Worked problem: valley repopulation and the mobility of a thin (100) silicon film

Problem

Electrons occupy a model (100) silicon film of width W with infinitely high walls at T = 400 K. The sheet density is 10¹¹ cm⁻². The following data and premises hold.

- The transverse and longitudinal valley masses are assumed to be m_t = 0.2 m_e and m_l = 0.9 m_e, with m_e the free-electron mass.
- The longitudinal elastic constant is C = C11 = 165.64 GPa (compiled value, Oses 2018). The model uses it for all directions and at the stated temperature.
- The deformation potential is assumed to be isotropic and equal to D = 10 eV in all valleys.
- Each ladder keeps its lowest subband. Scattering is by bulk longitudinal acoustic phonons within a valley, quasi-elastic and with thermal energy kT per mode. Occupation follows Boltzmann statistics.

(a) Derive the condition under which the mobility μ rises when the film is thinned.
(b) Evaluate μ at W = 8, 6, 4 and 3 nm, and decide whether it rises on thinning at any width.
(c) Find how much larger the squared deformation potential of the primed ladder must be for a rise to occur.
(d) Find the range of the rise if that squared potential is larger by an assumed factor s = 1.5.

Solution

Ladders. The unprimed ladder (index 1) has two valleys with mass m_l along the film normal. Its in-plane mass is m_t, so its density-of-states mass is m_d1 = m_t and its conductivity mass is m_c1 = m_t. The primed ladder (index 2) has four valleys with mass m_t along the normal and in-plane masses m_t and m_l. Hence m_d2 = √(m_t m_l). Two of its valleys respond to an in-plane field along a cube axis with m_t and two with m_l, so 1/m_c2 = (1/m_t + 1/m_l)/2.

The lowest level for confinement mass m is π²ħ²/(2mW²). The primed ladder therefore lies higher by

Δ = (π²ħ²/2W²)(1/m_t − 1/m_l).

The second unprimed level lies 3π²ħ²/(2m_lW²) above the first, which is less than Δ for the assumed masses. Leaving it out is thus a premise of the model and does not follow from the order of the levels.

Scattering rate. In a crystal of volume V, phonon absorption and emission each contribute a squared matrix element D²kT/(2CV), before the overlap of the subband functions is included. Their sum is D²kT/(CV). Summing the squared overlap over the phonon wave vector along z gives, by Parseval's theorem,

∫₀ᵂ [(2/W) sin²(πz/W)]² dz = 3/(2W).

Spin is conserved, so the final density of states per valley and area is m_d/(2πħ²). Fermi's golden rule gives

1/τᵢ = (2π/ħ)(D²kT/C)(3/2W)(m_dᵢ/2πħ²) = 3D²kT m_dᵢ/(2ħ³CW).

The matrix element does not depend on the final direction, so the final velocities average to zero and τᵢ is also the momentum relaxation time. It is independent of energy, and μᵢ = eτᵢ/m_cᵢ.

(a) Criterion. Let pᵢ be the fraction of electrons in ladder i. Then

μ = p₁μ₁ + p₂μ₂ = K W M,
K = 2eħ³C/(3D²kT),
M = p₁/(m_d1 m_c1) + p₂/(m_d2 m_c2).

At fixed T, K does not depend on W. Therefore

d ln μ/d ln W = 1 + d ln M/d ln W,

and μ rises on thinning exactly where d ln M/d ln W < −1.

To evaluate M, define x = Δ/kT and

r = 4m_d2/(2m_d1) = 2√(m_l/m_t) = 4.24,
u = r e⁻ˣ,
γ = m_d1 m_c1/(m_d2 m_c2) = (1 + m_l/m_t)/[2(m_l/m_t)^(3/2)] = 0.288.

Boltzmann statistics gives p₂/p₁ = u, so p₁ = 1/(1 + u) and

M = (1/m_t²)(1 + γu)/(1 + u).

Since x ∝ W⁻², d/d ln W = −2x d/dx, while du/dx = −u. With S = −d ln M/d ln W this gives

S = 2x(1 − γ)u/[(1 + u)(1 + γu)].

The criterion is S > 1.

(b) Numbers. The thermal energy is kT = 34.5 meV. The width at which Δ = kT is

W₁ = πħ√[(1/m_t − 1/m_l)/(2kT)] = 6.51 nm,

and x = (W₁/W)². The mobility prefactor is K/m_t² = 441 cm²/(V s) per nm of width. The Boltzmann occupation of the lowest state is at most πħ²n/(2m_t kT) = 0.0174, where n is the sheet density.

W (nm) | Δ (meV) | p₁ | S | μ (cm²/(V s))
8 | 22.8 | 0.314 | 0.397 | 1800
6 | 40.6 | 0.434 | 0.690 | 1580
4 | 91.4 | 0.770 | 0.801 | 1470
3 | 162 | 0.963 | 0.243 | 1290

The table covers four widths. For all other widths, take the maximum of S:

d ln S/dx = 1/x − 1 + u/(1 + u) + γu/(1 + γu).

Each x-dependent term decreases as x grows, and the sum runs from +∞ to −1. It has one zero, so S has one maximum. There (1 + u)(1 + γu) = x(1 − γu²), and hence

S_max = 2(1 − γ)u/(1 − γu²).

The zero lies at x = 2.01, that is W = 4.59 nm, and S_max = 0.891. This is below 1. In this model μ falls on thinning at every width. The fall is slowest, in logarithmic terms, at the width just found, where d ln μ/d ln W = 0.109.

(c) Threshold. If the squared deformation potential of the primed ladder is multiplied by s, then 1/τ₂ grows by s and γ is replaced by γ/s. The populations and the factor W in μ are unchanged. Solving S > 1 for γ gives

γ < (2xu − 1 − u)/[u(2x + 1 + u)].

A rise occurs at some width if γ lies below the maximum of the right-hand side over x, which is γ_c = 0.226. The value γ = 0.288 exceeds it. The required factor is

s > γ/γ_c = 1.27.

(d) Range of the rise. For s = 1.5 the ratio becomes γ/s = 0.192, which is below γ_c. Because S has one maximum, S > 1 holds in one interval, bounded by the two roots of S = 1:

x = 1.51 at W = 5.30 nm,
x = 2.42 at W = 4.19 nm.

Thinning from the first width to the second raises μ by 0.98 percent. Outside this interval μ falls on thinning.

The plot below shows S against W at T = 400 K and the assumed masses, for equal deformation potentials (s = 1), for the threshold factor s = 1.27 and for s = 1.5. The first curve stays below the line S = 1 and the second just touches it. The third lies above it only between 4.19 nm and 5.30 nm, where μ rises on thinning.

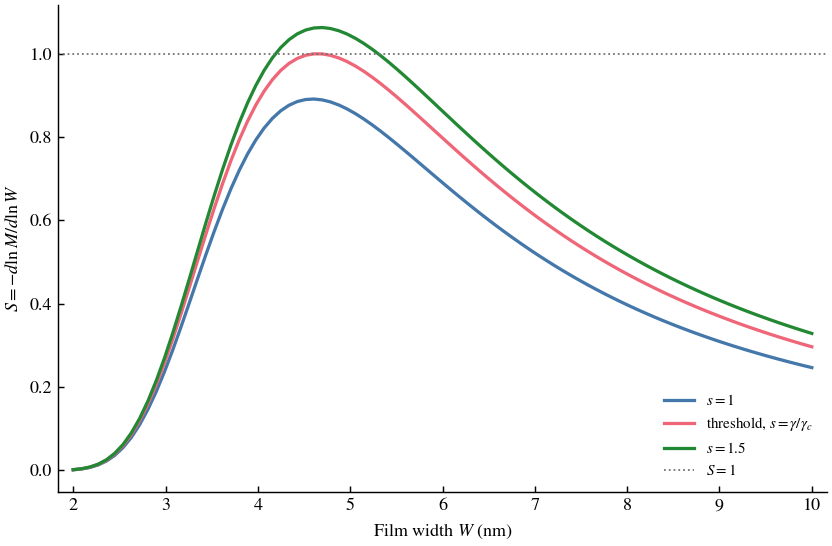

Answer. The criterion is d ln M/d ln W < −1. With equal deformation potentials the model film does not meet it at any width. With the primed squared potential larger by the factor 1.5, it is met between 4.19 nm and 5.30 nm.